Thickness deficit from substrate-sensitive ozone-TEOS growth

RESULT

An oxide film grown from ozone and TEOS (tetraethoxysilane) starts at the rate R_0 on a bare inhibiting substrate and approaches the rate R_inf as it covers that substrate. If the influence of the substrate decays exponentially with film thickness, with decay length h_0, the film ends up thinner than a film grown at R_inf for the same time. At late times the difference tends to

D_inf = h_0 ln(R_inf/R_0).

Further deposition time does not change this limit. The slow start therefore costs a fixed thickness, not a fixed fraction of the thickness. This page derives the result, gives the deficit at every earlier time, and shows how to correct a deposition time for it.

PREMISES AND CONVENTIONS

P1. The surface is flat and the film grows along its normal. The thickness h(t) is measured from the substrate, and h(0) = 0. The time t starts when growth starts.

P2. Temperature, pressure, ozone flow and TEOS flow are constant during the deposition. The growth rate R = dh/dt then depends on time through the thickness h alone.

P3. The rate far from the substrate is R_inf, and the rate on the bare substrate is R_0, with 0 < R_0 < R_inf. Inhibition is strong when R_0/R_inf is much smaller than 1.

P4. Each added layer dh masks the same fraction dh/h_0 of the remaining substrate influence. The influence is measured by the rate shortfall R_inf − R.

The deficit is defined as

D(t) = R_inf t − h(t).

It is positive when the film is thinner than the reference film, which grows at R_inf from t = 0. The symbol ln is the natural logarithm, and two abbreviations shorten the algebra:

r = R_0/R_inf, so that 0 < r < 1,
τ = R_inf t/h_0, a time without units.

STEP 1. FROM MASKING TO THE RATE LAW

Premise P4 says

d(R_inf − R)/dh = −(R_inf − R)/h_0.

This is a linear equation for the shortfall. Its value at h = 0 is R_inf − R_0, so its solution is

R_inf − R = (R_inf − R_0) exp(−h/h_0).

With R = dh/dt this becomes

dh/dt = R_inf − (R_inf − R_0) exp(−h/h_0).   (1)

For h ≥ 0 the exponential lies between 0 and 1, so the right-hand side is at least R_0. The film therefore grows without stopping, and h increases without bound. The right-hand side is also a smooth function of h, so equation (1) with h(0) = 0 has one solution.

STEP 2. MAKING THE EQUATION LINEAR

Equation (1) is nonlinear in h because h sits in the exponent. Take the new variable

u = exp(h/h_0), with u(0) = 1.

The chain rule gives du/dt = (u/h_0) dh/dt. Insert equation (1) and use exp(−h/h_0) = 1/u:

du/dt = (u/h_0) [R_inf − (R_inf − R_0)/u]
      = [R_inf u − (R_inf − R_0)]/h_0
      = (R_inf/h_0) [u − (1 − r)].

The bracket vanishes at u = 1 − r. Measure u from that value by setting w = u − (1 − r). Since 1 − r is constant,

dw/dt = (R_inf/h_0) w,
w(0) = 1 − (1 − r) = r.

Hence w = r exp(τ), and

u = 1 − r + r exp(τ).

Taking the logarithm returns the thickness:

h(t) = h_0 ln[1 − r + r exp(τ)].   (2)

At t = 0 the bracket equals 1 and h = 0, as required.

STEP 3. THE DEFICIT AT ANY TIME

The reference thickness can be written as a logarithm too:

R_inf t = h_0 τ = h_0 ln[exp(τ)].

Subtract equation (2) and divide numerator and denominator by exp(τ):

D(t) = h_0 ln{exp(τ)/[1 − r + r exp(τ)]}
     = −h_0 ln[r + (1 − r) exp(−τ)].   (3)

The bracket in equation (3) falls steadily from 1 at τ = 0 towards r. The deficit therefore starts at zero and rises steadily.

STEP 4. THE LATE-TIME LIMIT

As t grows without bound, exp(−τ) tends to zero and the bracket in equation (3) tends to r. The logarithm is continuous at r because r > 0. Therefore

D_inf = −h_0 ln r = h_0 ln(R_inf/R_0).   (4)

This is the stated result. The corresponding late-time thickness is the straight line

h = R_inf t − D_inf = R_inf (t − t_d), with t_d = (h_0/R_inf) ln(R_inf/R_0).   (5)

The time t_d is where the line, extended backwards, crosses h = 0. It is not a period without growth. At t = t_d we have exp(τ) = 1/r, and equation (2) gives the thickness h_0 ln(2 − r), which is positive.

STEP 5. HOW FAST THE LIMIT IS REACHED

Subtract equation (3) from equation (4):

D_inf − D(t) = h_0 ln{[r + (1 − r) exp(−τ)]/r}
             = h_0 ln{1 + [(1 − r)/r] exp(−τ)}.

For every x > 0, ln(1 + x) < x. The part of the deficit still to come is therefore bounded:

0 < D_inf − D(t) < h_0 [(1 − r)/r] exp(−R_inf t/h_0).   (6)

The bound decays with the time constant h_0/R_inf. Its prefactor contains 1/r, so stronger inhibition postpones the late-time regime. To bring the remaining part below a chosen thickness δ, it is sufficient that

t ≥ (h_0/R_inf) ln[h_0 (1 − r)/(r δ)].

If the right-hand side is negative, every t ≥ 0 satisfies the requirement.

STEP 6. A SECOND DERIVATION, THROUGH THE RATE

A second route gives the same limit and shows why the deficit stops growing. By Step 1, dR/dh = (R_inf − R)/h_0. Multiply by dh/dt = R:

dR/dt = R (R_inf − R)/h_0.   (7)

This is a logistic equation for the rate. The deficit grows at the rate

dD/dt = R_inf − R.

Equation (7) lets us replace R_inf − R by (h_0/R) dR/dt, so

dD/dt = h_0 (1/R) dR/dt = h_0 d(ln R)/dt.

Integrate from t = 0, where D = 0 and R = R_0:

D(t) = h_0 ln[R(t)/R_0].   (8)

Equation (8) holds at every time, not just at late times. The accumulated deficit is fixed by how far the rate has risen from its initial value. When R approaches R_inf, equation (8) approaches equation (4). From then on the film and the reference grow at nearly equal rates, and their separation settles.

STEP 7. A TEMPTING WRONG INTEGRAL

The relative rate shortfall at thickness h is

1 − R/R_inf = (1 − r) exp(−h/h_0).

Integrating it over thickness gives h_0 (1 − r). This has the unit of a thickness, but it is not the deficit. The deficit is an integral of the shortfall over time, and a layer dh takes the time dt = dh/R to grow. Hence

D = ∫ (R_inf − R) dt = ∫ (R_inf/R − 1) dh.   (9)

The integrand in equation (9) is the relative shortfall multiplied by R_inf/R. This factor counts the long time spent in the slow layers next to the substrate. With y = h/h_0, the integral up to thickness h is

D = h_0 ∫ (1 − r) exp(−y)/[1 − (1 − r) exp(−y)] dy
  = h_0 ln{[1 − (1 − r) exp(−h/h_0)]/r}.

The second line follows because the numerator is the derivative of the denominator, and the denominator equals r at y = 0. For h much larger than h_0 the exponential drops out and equation (4) returns.

The two integrals part ways under strong inhibition. As r tends to zero, h_0 (1 − r) stays below h_0, while h_0 ln(1/r) grows without bound. At R_0 = 0 equation (1) has the solution h = 0 at all times: the film never starts, and no finite limiting deficit exists. This is why P3 requires R_0 > 0.

Equation (9) does not use the exponential form of masking. For another rate function R(h) that is positive and approaches R_inf, the late-time deficit is the integral of R_inf/R − 1 from h = 0 to infinity, provided that the integral converges.

STEP 8. CONSEQUENCES FOR A DEPOSITION

Time for a target thickness. Set h = H in equation (2) and solve for exp(τ):

r exp(τ) = exp(H/h_0) − 1 + r,

t(H) = (h_0/R_inf) ln{1 + [exp(H/h_0) − 1]/r}.   (10)

When H is much larger than h_0, this tends to H/R_inf + t_d. The correction is an added time t_d that does not depend on the target.

Why proportional scaling overshoots. Suppose you deposit for H/R_inf, find the thickness H − D_inf, and multiply the time by H/(H − D_inf). In the late-time regime, with H > D_inf, equation (5) gives the new thickness

H²/(H − D_inf) − D_inf.

Its excess over the target is

[H² − (H + D_inf)(H − D_inf)]/(H − D_inf) = D_inf²/(H − D_inf).   (11)

This is positive. Proportional scaling treats a fixed offset as a rate error, and so it adds too much time.

Two substrate areas on one wafer. Let areas A and B have the initial rates R_0A and R_0B, with the same R_inf and h_0. Their late-time thickness difference is

h_A − h_B = D_B − D_A = h_0 ln(R_0A/R_0B).   (12)

R_inf has cancelled. More deposition leaves this step in thickness in place, while the step becomes a smaller fraction of the total thickness.

Sensitivity to the parameters. Differentiating equation (4) at constant R_inf and h_0 gives

dD_inf = −h_0 dR_0/R_0.

A small relative change in R_0 thus shifts the deficit by that fraction of h_0. Doubling R_0 lowers the deficit by h_0 ln 2, whatever the starting value, as long as 2R_0 does not exceed R_inf.

Reading the parameters from thickness data. Within this model, a straight line through late-time points has the slope R_inf and the intercept −D_inf at t = 0. The intercept alone does not separate h_0 from R_0, because different pairs give the same product h_0 ln(R_inf/R_0). The initial slope of h(t) supplies R_0, and then h_0 = D_inf/ln(R_inf/R_0).

NUMERICAL ILLUSTRATION: A STRONGLY INHIBITED START

Consider a model high-ozone deposition with an assumed late rate R_inf = 2.5 nm/s, an assumed initial rate R_0 = 0.125 nm/s and an assumed masking length h_0 = 20 nm. The initial rate is 5.0 % of the late rate. The numbers below belong to this model, not to a particular reactor or substrate.

Equation (4) gives the limiting deficit

D_inf = 20.0 nm × ln(20.0) = 59.91 nm,

and equation (5) gives the delay t_d = 24.0 s. Equation (3) gives the approach to the limit:

t = 20 s: reference 50.00 nm, film 8.88 nm, deficit 41.12 nm
t = 40 s: reference 100.00 nm, film 42.49 nm, deficit 57.51 nm
t = 80 s: reference 200.00 nm, film 140.10 nm, deficit 59.90 nm
t = 160 s: reference 400.00 nm, film 340.09 nm, deficit 59.91 nm

Between the last two times the reference grows by 200 nm, while the deficit grows by 0.017 nm.

Step 4 is illustrated by plotting the film thickness against time, together with the reference and the late-time line of equation (5), for R_inf = 2.5 nm/s, R_0 = 0.125 nm/s and h_0 = 20 nm. The film starts slowly, lies above the late-time line at first and then merges with it, parallel to the reference and 59.91 nm below it.

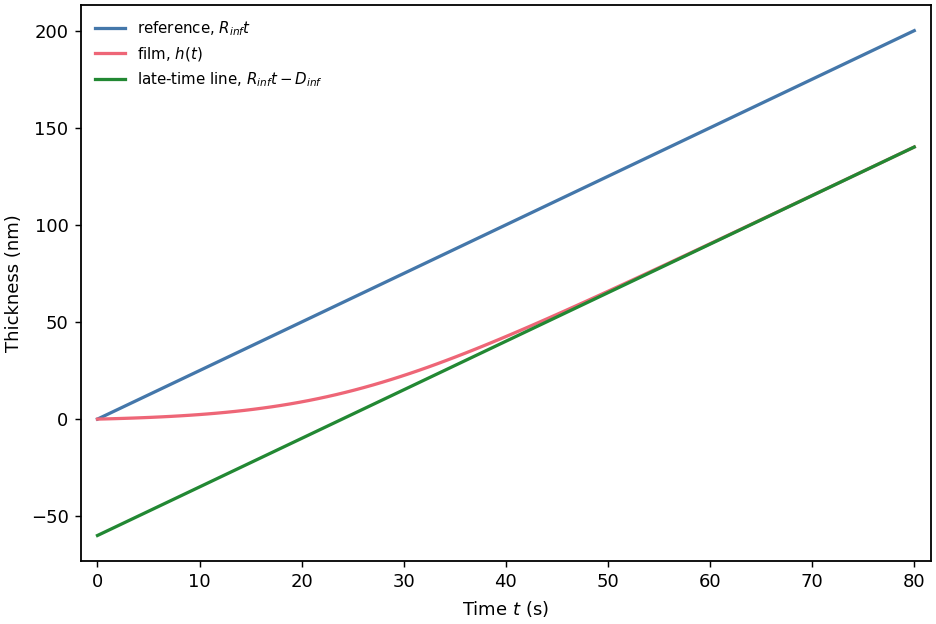

Now let the target be the last reference thickness, H = 400 nm. Equation (10) gives a deposition time of 184.0 s, which is 24.0 s longer than H/R_inf. Scaling the time in proportion to the measured thickness would instead give 188.2 s and a film that is 10.6 nm too thick, in agreement with equation (11).